QUESTION: How do I jump out of a two-state flicker without simulating every hop?

I run kinetic Monte Carlo for a precursor molecule on SiO₂. The molecule switches between a physisorbed state (1) and a chelated state (2), in which it holds the surface through two donor atoms. It hops 1 → 2 at rate a and 2 → 1 at rate b. It can leave the pair by desorbing from state 1 at rate e₁, or by ligand exchange with a surface hydroxyl from state 2 at rate e₂. My run spends its steps on hops between 1 and 2. If the molecule starts in state 1, what is the mean time until it leaves the pair, and what is the probability that it leaves through state 1? Can I replace the whole flicker by one event without changing the statistics?

ANSWER

With D = a e₂ + b e₁ + e₁e₂, the results for a start in state 1 are

  mean escape time:  ⟨T⟩ = (a + b + e₂) / D
  probability of leaving through state 1:  p₁ = e₁(b + e₂) / D

One event can replace the flicker exactly, provided that the escape time and the exit state are drawn jointly, as shown in step 5.

1. Premises

The four rates are positive and constant in time. Each is a probability per unit time that depends on the present state alone, so the process is a Markov process. The clock starts with the molecule in state 1 and stops at the first exit. "Leaving through state 1" means that this exit starts from state 1, whatever hops came before.

Let P₁(t) and P₂(t) be the probabilities that the molecule has not yet left at time t and is in state 1 or 2. Balancing gains and losses gives

  dP₁/dt = −(a + e₁)P₁ + b P₂    (i)
  dP₂/dt = a P₁ − (b + e₂)P₂    (ii)

with P₁(0) = 1 and P₂(0) = 0.

The probability of still being in the pair is S = P₁ + P₂. Adding (i) and (ii) cancels the internal hops:

  dS/dt = −e₁P₁ − e₂P₂    (iii)

If m is the smaller of e₁ and e₂, then dS/dt ≤ −mS, hence S(t) ≤ exp(−mt). Escape is therefore certain, and the time integrals below converge.

2. Mean time spent in each state

Define τ₁ = ∫P₁ dt and τ₂ = ∫P₂ dt, both from 0 to ∞. These are the mean total times spent in the two states before escape. Integrate (i) and (ii) over the same range. The left sides become 0 − 1 and 0 − 0:

  −1 = −(a + e₁)τ₁ + b τ₂
  0 = a τ₁ − (b + e₂)τ₂

The second line gives τ₂ = a τ₁/(b + e₂). Put this into the first line and multiply by −(b + e₂):

  b + e₂ = [(a + e₁)(b + e₂) − ab] τ₁

The bracket expands to ab + a e₂ + b e₁ + e₁e₂ − ab = D. Hence

  τ₁ = (b + e₂)/D,  τ₂ = a/D.

3. Escape time and exit probability

The escape time T has the probability density −dS/dt. Integrating by parts,

  ⟨T⟩ = ∫ t(−dS/dt) dt = −[tS] + ∫S dt = τ₁ + τ₂.

The boundary term vanishes at t = 0, and at t → ∞ because S ≤ exp(−mt). Therefore

  ⟨T⟩ = (a + b + e₂)/D.

An exit from state 1 between t and t + dt has probability e₁P₁(t)dt. Exits at different times exclude each other, so their probabilities add:

  p₁ = e₁τ₁ = e₁(b + e₂)/D.

In the same way p₂ = e₂τ₂ = a e₂/D. The two numerators add up to D, so p₁ + p₂ = 1.

For a start in state 2, exchange a with b and e₁ with e₂. The mean time becomes (a + b + e₁)/D, and the probability of leaving through state 1 becomes 1 − e₂(a + e₁)/D = b e₁/D.

4. A second route to p₁: count the round trips

From state 1 the next event is an exit with probability e₁/(a + e₁). A round trip 1 → 2 → 1 has probability

  r = [a/(a + e₁)] · [b/(b + e₂)] < 1.

To leave through state 1, the molecule makes n = 0, 1, 2, … round trips and then exits. The geometric series gives

  p₁ = [e₁/(a + e₁)] Σ rⁿ = [e₁/(a + e₁)] / (1 − r).

Since 1 − r = D/[(a + e₁)(b + e₂)], this is again e₁(b + e₂)/D.

The mean number of internal hops follows from the residence times. Hops 1 → 2 occur at rate a while the molecule is in state 1, and hops 2 → 1 at rate b while it is in state 2:

  N = aτ₁ + bτ₂ = a(2b + e₂)/D.

5. The full statistics, for a single kinetic Monte Carlo event

The mean does not give the distribution of T, so solve (i) and (ii). Differentiate (ii), replace dP₁/dt by (i), and then replace aP₁ by dP₂/dt + (b + e₂)P₂, which is (ii) rearranged. The result is

  d²P₂/dt² + s dP₂/dt + D P₂ = 0,  s = a + b + e₁ + e₂.

A trial solution exp(−λt) requires λ² − sλ + D = 0, so

  λ± = (s ± q)/2,  q = √(s² − 4D).

Here s² − 4D = (a + e₁ − b − e₂)² + 4ab > 0, so the roots are real and distinct. Their sum s and product D are positive, so both roots are positive. The initial values P₂ = 0 and dP₂/dt = a fix

  P₂(t) = a [exp(−λ₋t) − exp(−λ₊t)] / q.

Equation (ii) then gives P₁ = [dP₂/dt + (b + e₂)P₂]/a, that is

  P₁(t) = [(b + e₂ − λ₋) exp(−λ₋t) + (λ₊ − b − e₂) exp(−λ₊t)] / q.

The exact replacement event has two draws:

  • Draw u uniformly between 0 and 1 and solve P₁(t) + P₂(t) = u for t. There is one solution, because S falls strictly from 1 to 0. This t is the escape time.
  • Choose exit state 1 with probability w(t) = e₁P₁(t) / [e₁P₁(t) + e₂P₂(t)], and otherwise exit state 2.

The second draw must use w(t) if time and exit state are to be correctly paired. At t = 0 the molecule is in state 1, so w(0) = 1, whereas p₁ = 1 − a e₂/D is less than 1. Since w is continuous, it differs from p₁ at early times: the exit state and the escape time are correlated. Drawing the exit state from p₁ independently of t keeps the overall exit fractions but loses this correlation.

6. The limit of fast flicker

Let a and b grow without bound at a fixed ratio, with e₁ and e₂ fixed. Dividing numerator and denominator by the common growing factor gives

  ⟨T⟩ → (a + b)/(a e₂ + b e₁),  p₁ → b e₁/(a e₂ + b e₁).

The exit rates are then weighted by the fractions b/(a + b) and a/(a + b), which are the equilibrium occupations of the two states when the exits are closed.

7. Numbers for a model precursor on SiO₂

Take a surface at 450 K and let each rate be k = ν exp(−E/k_BT), where k_B is the Boltzmann constant. The prefactor ν = 10¹³ s⁻¹, common to all four processes, and the barriers E below are assumed. The results belong to this model and not to a particular precursor.

  1 → 2, chelation: E = 0.45 eV, a = 9.12 × 10⁷ s⁻¹
  2 → 1, release of the chelate: E = 0.55 eV, b = 6.92 × 10⁶ s⁻¹
  exit from 1, desorption: E = 0.80 eV, e₁ = 1.10 × 10⁴ s⁻¹
  exit from 2, ligand exchange: E = 0.85 eV, e₂ = 3020 s⁻¹

These rates give D = 3.52 × 10¹¹ s⁻², and from it

  τ₁ = 0.0197 ms,  τ₂ = 0.259 ms
  ⟨T⟩ = 0.279 ms
  p₁ = 0.216 (desorption),  p₂ = 0.784 (ligand exchange)
  N = 3590 internal hops per escape, on average

Desorption has the larger exit rate, yet more molecules leave by ligand exchange. The residence times explain this: p₂/p₁ = e₂τ₂/(e₁τ₁), and the longer stay in the chelated state outweighs its smaller exit rate. Comparing e₁ with e₂ alone would give a desorption probability of e₁/(e₁ + e₂) = 0.784 instead of 0.216. For a molecule that starts physisorbed, one joint draw from step 5 replaces the entire sequence of hops and the exit that ends it.

Step 5 draws the exit state from w(t), plotted here against the escape time for the model rates at 450 K, with p₁ and ⟨T⟩ marked. The probability of leaving through state 1 starts near 1 and settles close to p₁ long before the mean escape time. With these rates, the correlation between exit state and escape time therefore shows only in very early escapes.

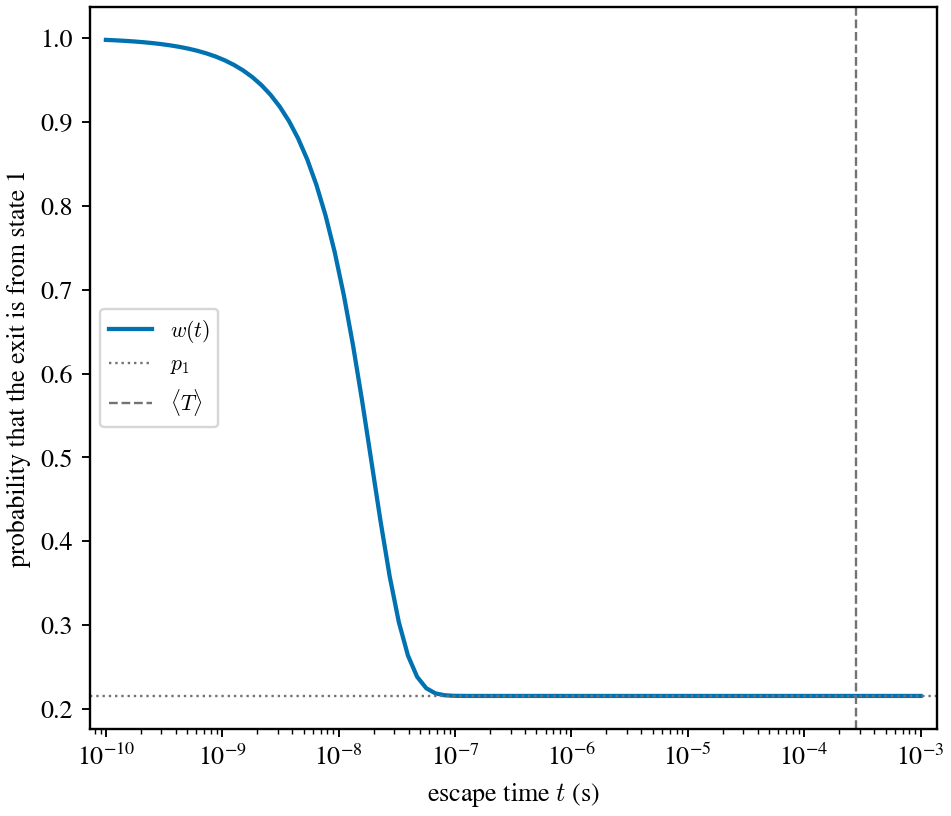

